Imagine two tantalum coupons, A and B, each implanted with $9\times10^{15}$ tungsten ions/cm². Their surfaces contain the same fraction of tungsten. One was implanted at a sputtering yield of $Y=4$ atoms ejected per ion, the other at $Y=16$. Another $5\times10^{15}$ ions/cm² leaves A unchanged but more than doubles the tungsten fraction on B.

Which yield belongs to which coupon? And which of the three yields drawn would you choose for a part that needs at least 10 at.% tungsten, as uniform as possible, when the fluence varies from 12 to $15\times10^{15}$ ions/cm² across its face?

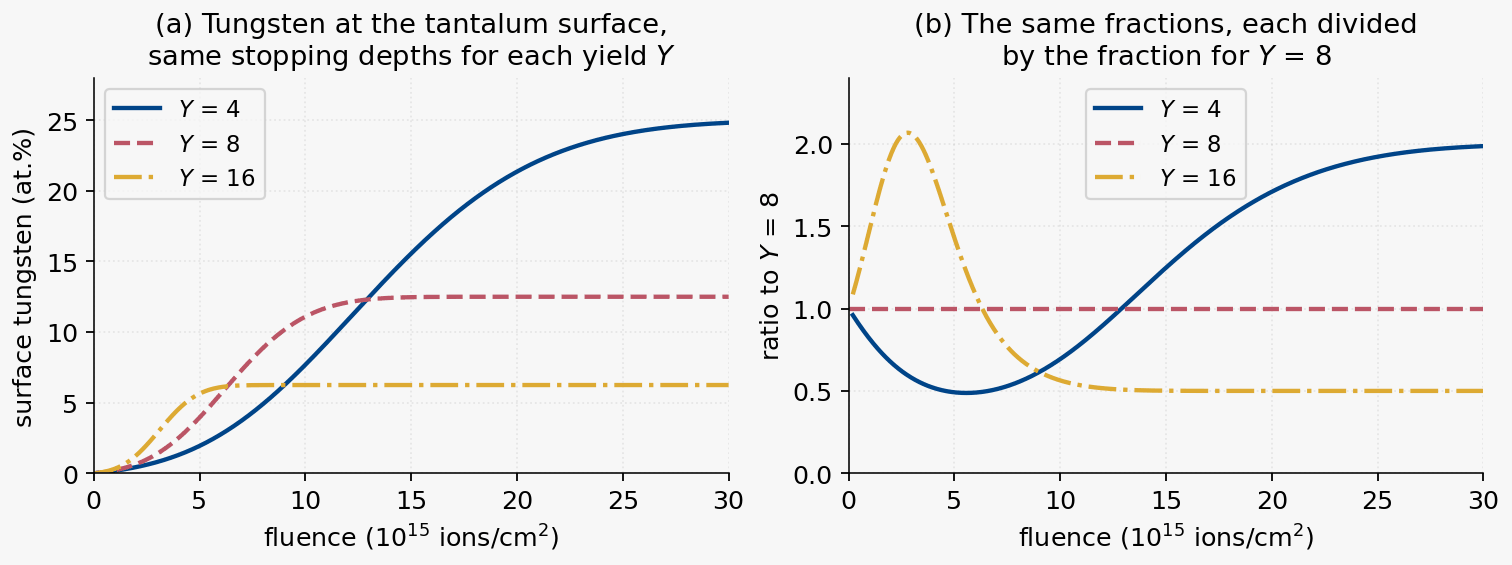

**The coupons.** In panel (a), find where the solid blue and yellow curves cross, then follow each to the right. Yellow is flat, so A had $Y=16$; blue is still climbing, so B had $Y=4$.

The height of the crossing explains the difference. Multiply that fraction by 16: one tungsten atom leaves per arriving ion, so gain and loss balance. At $Y=4$, the same surface composition sends out only a quarter of a tungsten atom per ion. The other three quarters accumulate in the solid, and receding tantalum later brings this richer material to the surface.

**The part.** Yellow levels off too low. The other two both meet the minimum, and in panel (b) the blue curve passes through 1 inside the fluence window, so a comparison at that point cannot separate them. Their slopes in panel (a) can: across the window, blue rises by about 5 at.%, the dashed curve by less than 1. Choose $Y=8$.

This choice rests on a model with rough inputs, every ion captured, no preferential sputtering and no atomic mixing. Mixing would delay the plateau, so allow extra fluence. The stopping depths are also held fixed; if you tune $Y$ through ion energy or angle, they shift, and the curves must be recalculated.